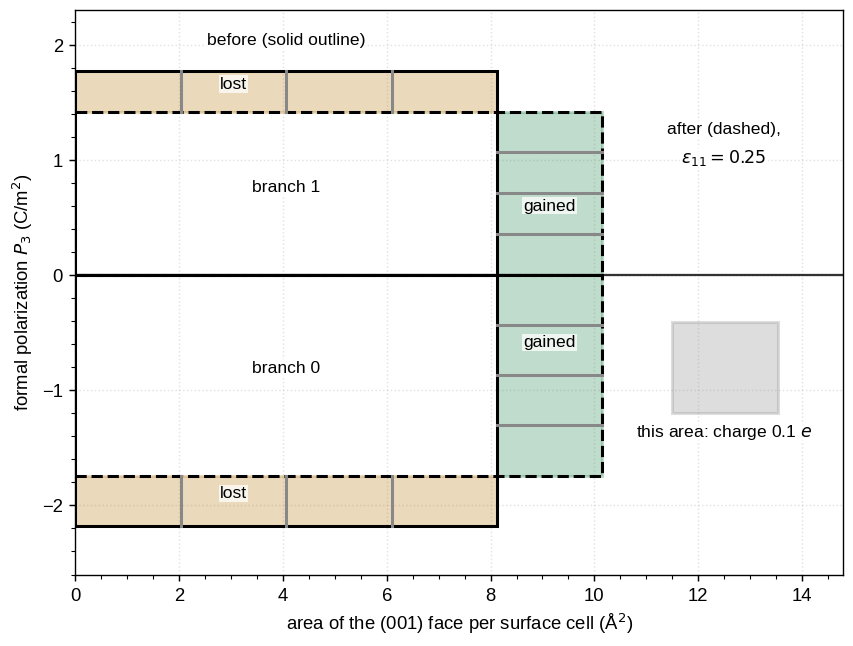

A model ionic crystal is stretched by 25% along its (001) faces, its ions keeping their relative places in the cell. Branches 0 and 1 are two equally valid ways of counting the same crystal's polarization. Electrodes follow the two faces and are joined by a wire, which carries any change in face charge.

**Which change per surface cell is drawn?**

A. a fall of about 0.2 $e$
B. a rise of about 0.2 $e$
C. almost none

**Reasoning**

Polarization times area is charge, so each outlined rectangle is a face charge, up to a fixed whole number of $e$.

Looking only at the heights is the trap. An upper "lost" piece is as wide as the grey key but about 0.36 high against 0.79, so it holds roughly 0.045 $e$. Four make 0.18 $e$ of positive charge lost: answer A. Below, the same sum removes about 0.22 $e$ of negative charge: answer B. One wire can't obey both.

Now count the green pieces. In each branch, four were lost and four gained, matching in size as closely as the eye can tell. The charge has spread over a larger face.

**Answer: C.** The calculation leaves a change of about 0.001 $e$, too small to see here.